\section*{The classical transition-state rate along a collective variable}

\subsection*{System, conventions and result}

A thermally activated hop of an ion in a gate oxide takes the whole atomic system from one region of configuration space to another. We describe the system by $n$ Cartesian coordinates $x_i$, with masses $m_i$, momenta $p_i$ and the classical Hamiltonian
\begin{equation}
H=\sum_{i=1}^{n}\frac{p_i^2}{2m_i}+V(x).
\end{equation}
The coordinates include the ion and its surroundings, whether solid or solvent. Atoms are treated as distinguishable. Brackets $\langle\cdots\rangle$ denote the canonical average at temperature $T$, with $\beta=1/k_BT$, and $\theta$ is the unit step function. The integral $Z=\int e^{-\beta V}dx$ is taken to be finite.

A collective variable is a smooth function $s(x)$ of the positions. The dividing surface $s(x)=s^*$ separates reactants ($s<s^*$) from products ($s>s^*$). The probability density of $s$, its free-energy profile and the reactant population are
\begin{equation}
P(s')=\langle\delta(s(x)-s')\rangle,\qquad
F(s)=-k_BT\ln[s_0P(s)],\qquad
P_R=\int_{-\infty}^{s^*}P(s)\,ds,
\label{eq:defs}
\end{equation}
where the constant $s_0$ has the unit of $s$ and cancels from the rate. We also define an inverse effective mass and an average restricted to the surface:
\begin{equation}
G(x)=\sum_i\frac{1}{m_i}\left(\frac{\partial s}{\partial x_i}\right)^2,\qquad
\langle X\rangle_{s^*}=\frac{\langle X\,\delta(s-s^*)\rangle}{P(s^*)}.
\label{eq:G}
\end{equation}
We require $G>0$ on the surface.

The transition-state theory (TST) rate is the equilibrium number of forward crossings per unit time, divided by $P_R$. Both routes below give
\begin{equation}
k_{\mathrm{TST}}=\sqrt{\frac{k_BT}{2\pi}}\;\langle\sqrt{G}\rangle_{s^*}\,
\frac{e^{-\beta F(s^*)}}{\int_{-\infty}^{s^*}e^{-\beta F(s)}\,ds}.
\label{eq:result}
\end{equation}

\subsection*{Route 1: averaging the velocity across the surface}

\paragraph{Count the crossings.}
By the chain rule, the collective variable moves with velocity
\begin{equation}
\dot s=\sum_i\frac{\partial s}{\partial x_i}\,\frac{p_i}{m_i}.
\label{eq:sdot}
\end{equation}
To first order in a short interval $dt$, the system crosses forward if $\dot s>0$ and $s$ lies between $s^*-\dot s\,dt$ and $s^*$. This event has probability $\langle\delta(s-s^*)\,\dot s\,\theta(\dot s)\rangle\,dt$, so
\begin{equation}
k_{\mathrm{TST}}=\frac{\langle\delta(s-s^*)\,\dot s\,\theta(\dot s)\rangle}{P_R}.
\label{eq:flux}
\end{equation}

\paragraph{Average over momenta.}
The canonical weight factorises into a function of positions and one Gaussian for each momentum. At fixed $x$ the $p_i$ are therefore independent, with zero mean and variance $m_ik_BT$. Equation~\eqref{eq:sdot} is a linear combination of them, so $\dot s$ is Gaussian with zero mean and variance
\begin{equation}
\sigma^2(x)=\sum_i\left(\frac{\partial s}{\partial x_i}\right)^2\frac{m_ik_BT}{m_i^2}=k_BT\,G(x).
\end{equation}
The $n$ momentum integrals reduce to one integral over the forward half of this distribution:
\begin{equation}
\int_0^\infty v\,\frac{e^{-v^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,dv
=\frac{\sigma}{\sqrt{2\pi}}=\sqrt{\frac{k_BT\,G(x)}{2\pi}}.
\end{equation}

\paragraph{Average over positions.}
Inserting this into Eq.~\eqref{eq:flux} and using Eq.~\eqref{eq:G} gives
\begin{equation}
k_{\mathrm{TST}}=\sqrt{\frac{k_BT}{2\pi}}\,\frac{\langle\sqrt G\,\delta(s-s^*)\rangle}{P_R}
=\sqrt{\frac{k_BT}{2\pi}}\,\langle\sqrt G\rangle_{s^*}\frac{P(s^*)}{P_R}.
\label{eq:route1}
\end{equation}
Substituting $P=e^{-\beta F}/s_0$ in numerator and denominator yields Eq.~\eqref{eq:result}.

\subsection*{Route 2: counting states at fixed energy}

\paragraph{Adapt the coordinates.}
Near the surface choose coordinates $q=(s,u)$, where the $n-1$ coordinates $u$ run along the surface. With the Jacobian matrix $J_{i\alpha}=\partial x_i/\partial q_\alpha$, the kinetic energy is $\frac12\dot q^{\mathsf T}M\dot q$, where
\begin{equation}
M=J^{\mathsf T}\,\mathrm{diag}(m_i)\,J=
\begin{pmatrix}a&b^{\mathsf T}\\ b&B\end{pmatrix}.
\end{equation}
Here $a$ is a scalar, $b$ a column vector and $B$ the mass matrix for motion within the surface. The first row of $J^{-1}$ is the gradient of $s$, so $(M^{-1})_{ss}=G$. Cramer's rule gives the same element as $\det B/\det M$, and $\det M=(a-b^{\mathsf T}B^{-1}b)\det B$. Hence
\begin{equation}
a-b^{\mathsf T}B^{-1}b=\frac1G,\qquad
\det B=G\det M=G\,(\det J)^2\prod_i m_i.
\label{eq:det}
\end{equation}

The conjugate momenta are $p_s=a\dot s+b^{\mathsf T}\dot u$ and $p_u=b\dot s+B\dot u$. Eliminating $\dot u$ gives $p_s-b^{\mathsf T}B^{-1}p_u=\dot s/G$. Completing the square in the kinetic energy then gives, on the surface,
\begin{equation}
H=\tfrac12G\left(p_s-b^{\mathsf T}B^{-1}p_u\right)^2+H^\ddagger,\qquad
H^\ddagger=\tfrac12p_u^{\mathsf T}B^{-1}p_u+V(s^*,u).
\label{eq:split}
\end{equation}
Thus $H^\ddagger$ is the Hamiltonian of the system confined to the surface.

\paragraph{Count the states.}
Assign one state to each phase-space volume $h^n$, where $h$ is Planck's constant. The change of coordinates is canonical and preserves this volume. The reactant density of states and the number of surface states below energy $E$ are
\begin{equation}
\rho_R(E)=\int_{s<s^*}\frac{dx\,dp}{h^n}\,\delta(E-H),\qquad
N^\ddagger(E)=\int\frac{du\,dp_u}{h^{n-1}}\,\theta(E-H^\ddagger).
\end{equation}
Populate the energy shell uniformly. Hamilton's equation $\dot s=\partial H/\partial p_s$ gives the forward flow of states per unit energy as
\begin{equation}
\Phi(E)=\int\frac{du\,dp_u}{h^n}\int_{\dot s>0}dp_s\,\frac{\partial H}{\partial p_s}\,\delta(E-H).
\end{equation}
By Eq.~\eqref{eq:split}, $H$ rises monotonically from $H^\ddagger$ to infinity on the branch $\dot s>0$. The inner integral is therefore $\int_{H^\ddagger}^\infty\delta(E-H)\,dH=\theta(E-H^\ddagger)$, and $\Phi=N^\ddagger/h$. Dividing by the reactant density of states gives the Rice--Ramsperger--Kassel--Marcus (RRKM) rate
\begin{equation}
k(E)=\frac{N^\ddagger(E)}{h\,\rho_R(E)}.
\label{eq:rrkm}
\end{equation}

\paragraph{Average over energy.}
At temperature $T$ the reactant energies have the distribution $\rho_Re^{-\beta E}/Q_R$, with $Q_R=\int\rho_Re^{-\beta E}dE$. Since $\int\theta(E-H^\ddagger)e^{-\beta E}dE=k_BT\,e^{-\beta H^\ddagger}$, the average of Eq.~\eqref{eq:rrkm} takes the Eyring form
\begin{equation}
k_{\mathrm{TST}}=\frac{k_BT}{h}\,\frac{Q^\ddagger}{Q_R},\qquad
Q^\ddagger=\int\frac{du\,dp_u}{h^{n-1}}\,e^{-\beta H^\ddagger}.
\label{eq:eyring}
\end{equation}
The Helmholtz free energy of activation is defined as $\Delta A^\ddagger=-k_BT\ln(Q^\ddagger/Q_R)$.

\paragraph{Evaluate the partition functions.}
Let $\gamma=\sqrt{2\pi k_BT}/h$. The Gaussian integrals over the Cartesian momenta in $Q_R$, and over $p_u$ in $Q^\ddagger$, give
\begin{equation}
Q_R=\gamma^n\Big(\prod_im_i\Big)^{1/2}ZP_R,\qquad
Q^\ddagger=\gamma^{n-1}\int\sqrt{\det B}\;e^{-\beta V(s^*,u)}\,du.
\end{equation}
Inserting Eq.~\eqref{eq:det} and using $dx=|\det J|\,ds\,du$ turns the last integral into a surface average:
\begin{equation}
Q^\ddagger=\gamma^{n-1}\Big(\prod_im_i\Big)^{1/2}Z\,P(s^*)\,\langle\sqrt G\rangle_{s^*}.
\end{equation}
The mass products and $Z$ cancel in the ratio, leaving
\begin{equation}
\frac{Q^\ddagger}{Q_R}=\frac{\langle\sqrt G\rangle_{s^*}}{\gamma}\,\frac{P(s^*)}{P_R}.
\label{eq:ratio}
\end{equation}
Because $k_BT/(h\gamma)=\sqrt{k_BT/2\pi}$, Eqs.~\eqref{eq:eyring} and \eqref{eq:ratio} reproduce Eq.~\eqref{eq:result}.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes assume classical motion, equilibrium populations up to and including the surface, and a variable $s$ that depends on positions and not on momenta. Neither expands $V$ about a minimum or a saddle point, so Eq.~\eqref{eq:result} holds for anharmonic potentials and curved surfaces.

Neither route singles out one function to describe a given surface. Another function with the same surface and the same reactant side has a gradient $\lambda(x)$ times as large there, with $\lambda>0$. This multiplies $\sqrt G$ by $\lambda$ and divides the delta function by $\lambda$, leaving Eq.~\eqref{eq:route1} unchanged. The rate is thus a property of the surface, whereas $F(s^*)$ depends on the choice of $s$.

\paragraph{Route 1.}
This route needs the canonical distribution and the relation $\dot x_i=p_i/m_i$ with continuous velocities. It uses no equation for $\dot p_i$ and no coordinates along the surface. It therefore also covers inertial Langevin dynamics with the same equilibrium distribution, and the friction coefficient does not enter $k_{\mathrm{TST}}$.

\paragraph{Route 2.}
This route needs Hamiltonian dynamics, a uniform population of each energy shell, and coordinates $u$. Since $G>0$, the implicit function theorem supplies these coordinates patch by patch, and the surface integrals add over patches. The Boltzmann weight enters after Eq.~\eqref{eq:rrkm}, so that equation also holds for an isolated system. The constant $h$ cancels, so no quantisation is assumed.

\paragraph{From crossings to a rate constant.}
Both routes count every forward crossing, including those that are later reversed. To relate this count to the rate constant, take Hamiltonian dynamics and define $\chi_R=\theta(s^*-s)$ and $\chi_P=1-\chi_R$. The probability that a system starting as reactant is a product at time $t$ is
\begin{equation}
C(t)=\frac{\langle\chi_R(0)\chi_P(t)\rangle}{P_R}=\frac{\langle\chi_R(-t)\chi_P(0)\rangle}{P_R},
\end{equation}
where the second form follows from stationarity. Differentiate it using $\dot\chi_R=-\delta(s-s^*)\,\dot s$, and shift the time origin back:
\begin{equation}
\dot C(t)=\frac{\langle\delta(s(0)-s^*)\,\dot s(0)\,\chi_P(t)\rangle}{P_R}\le k_{\mathrm{TST}}.
\end{equation}
The inequality follows from Eq.~\eqref{eq:flux}, because $0\le\chi_P\le1$ implies $\dot s\,\chi_P\le\dot s\,\theta(\dot s)$. Equality holds if no trajectory leaving the surface recrosses it by time $t$.

Now assume first-order kinetics after a transient of duration $t_0$, with forward and backward constants $k$ and $k_b$, so that $\dot C=k\,e^{-(k+k_b)t}$ for $t\ge t_0$. Then $k\le k_{\mathrm{TST}}\,e^{(k+k_b)t_0}$. In the limit of separated time scales, $(k+k_b)t_0\to0$,
\begin{equation}
k\le k_{\mathrm{TST}}.
\label{eq:bound}
\end{equation}
Among surfaces separating the same two states, the one with the smallest $k_{\mathrm{TST}}$ gives the tightest bound on the classical rate.

\subsection*{Example: a Li$^+$ hop in a model gate oxide}

Let a Li$^+$ ion hop between two sites through a window formed by two oxygen atoms at $\mathbf r_1$ and $\mathbf r_2$. With $\mathbf e$ a fixed unit vector along the jump, choose
\begin{equation}
s=\mathbf e\cdot\left(\mathbf r_{\mathrm{Li}}-\frac{\mathbf r_1+\mathbf r_2}{2}\right),\qquad
G=\frac1{m_{\mathrm{Li}}}+\frac1{2m_{\mathrm O}},\qquad s^*=0.
\end{equation}
Here $G$ is constant because $s$ is linear in the positions. Masses of 7.016~amu for lithium and 15.995~amu for oxygen give an effective mass $1/G$ of 5.75~amu.

Measured from its minima, the model's free-energy profile is assumed to be
\begin{equation}
F(s)=W\left(1-\frac{4s^2}{d^2}\right)^2,
\end{equation}
with an assumed jump length $d$ of 3~\AA{} and an assumed barrier $W$ of 0.6~eV at a temperature of 300~K. Equation~\eqref{eq:result} becomes
\begin{equation}
k_{\mathrm{TST}}=\sqrt{\frac{k_BT\,G}{2\pi}}\;\frac{e^{-\beta W}}{\ell},\qquad
\ell=\frac d2\int_0^\infty e^{-\beta W(1-y^2)^2}\,dy.
\end{equation}
The velocity factor is 263~m/s, and quadrature gives a well width $\ell$ of 0.278~\AA{}. Their ratio is a prefactor of 9.44~THz, and $k_{\mathrm{TST}}$ is 786~s$^{-1}$.

In the language of Route 2, Eq.~\eqref{eq:ratio} gives
\begin{equation}
\Delta A^\ddagger=W+k_BT\ln\frac{\ell}{\Lambda},\qquad
\Lambda=h\sqrt{\frac{G}{2\pi k_BT}}.
\end{equation}
The thermal wavelength $\Lambda$ is 0.420~\AA{}, which exceeds $\ell$, so $\Delta A^\ddagger$, at 0.589~eV, lies below the profile barrier $W$. Inserted in Eq.~\eqref{eq:eyring}, it gives the same 786~s$^{-1}$. Under the premises of Eq.~\eqref{eq:bound}, this value is an upper bound on the model's classical hop rate.

A minimum at the barrier top marks each curve of $k_{\mathrm{TST}}$ against the position $s^*$ of the dividing surface, calculated from Eq.~\eqref{eq:result} at three temperatures with $W$ fixed at 0.6~eV and $d$ at 3~\AA{}. Among these surfaces, the choice $s^*=0$ therefore gives the tightest bound. At 300~K, moving the surface by 0.5~\AA{} to either side raises the bound by a factor of about 130, and the minimum is shallower at higher temperatures.

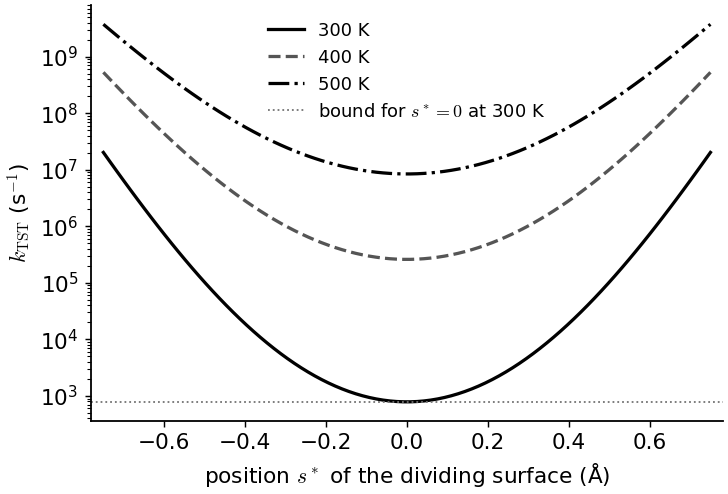

